A silicon ion slowing down in amorphous silicon loses energy to the atoms by elastic collisions. Three descriptions of this nuclear stopping are available: a power law with $m=1/3$, whose stopping rises as $E^{1/3}$; a power law with $m=1/2$, whose stopping is the same at every energy; and the fitted Thomas-Fermi function, whose stopping follows no single power of the energy. The map takes Thomas-Fermi as the reference and shows the size, without sign, of each power law's deviation from it.

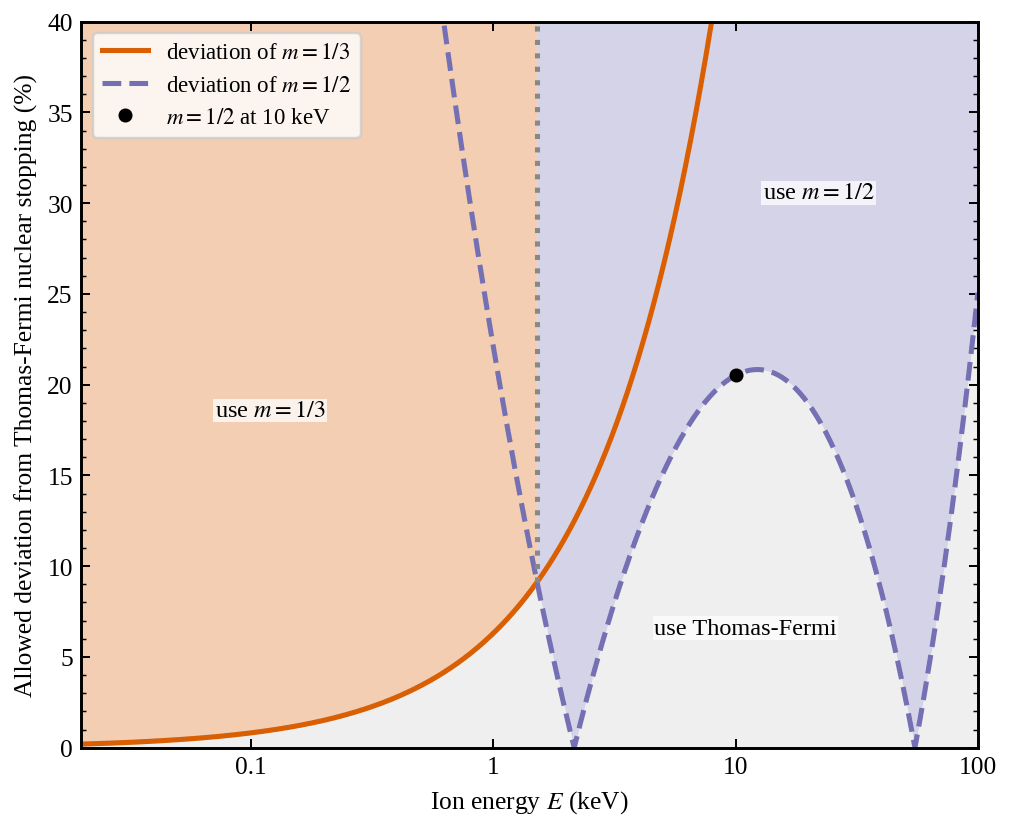

**Exercise**

An ion slows from 50 keV to 0.1 keV. At every energy, its nuclear stopping must stay within 15% of the Thomas-Fermi value.

1. Which description does the map prescribe at each stage?
2. You may now multiply the $m=1/2$ stopping by one constant factor $c$. Choose $c$ to minimise the largest deviation between the two zeros of the dashed curve. Can the ion then be followed all the way with power laws alone, and where should they change over?

**Solution**

**1.** Follow the 15% level from right to left. It starts in the blue region, enters the grey one near 28 keV, and returns to blue near 5 keV. At the dotted line, about 1.5 keV, it passes into orange. The prescription is therefore $m=1/2$, Thomas-Fermi, $m=1/2$ again, and finally $m=1/3$.

**2.** The factor can help only if the deviation keeps one sign across the hump. The dashed curve meets zero in sharp corners, where the absolute value folds a sign change upwards. Thomas-Fermi stopping rises at low energy and falls at high energy, so it exceeds the constant $m=1/2$ stopping between the corners.

Let $r=S_{1/2}/S_{\mathrm{TF}}$ be the ratio of the two stopping powers. It equals 1 at the corners and, with a hump of about 21%, falls to 0.79 at the top. The best factor makes the excess at the corners equal to the deficit at the top:

$$c-1=1-0.79\,c,\qquad c=\frac{2}{1.79}\approx1.12.$$

The largest deviation between the corners is now about 12%, so the rescaled law meets the limit throughout the stretch where the map demanded Thomas-Fermi.

The old changeover no longer works, however. At the dotted line the unscaled $m=1/2$ law is already about 9% too high, and rescaling gives $1.09\times1.12\approx1.22$, an excess of 22%. The change must come earlier in the slowing-down, for instance at the left corner, near 2.2 keV. Go straight up from that corner to the solid curve: it is still below the 15% level, and it only falls towards lower energies.

Two power laws therefore suffice: $m=1/2$ with its constant raised by 12% down to the left corner, then $m=1/3$. The height just read on the solid curve also shows how little the tolerance could be tightened with this changeover. At 10%, Thomas-Fermi would be needed again.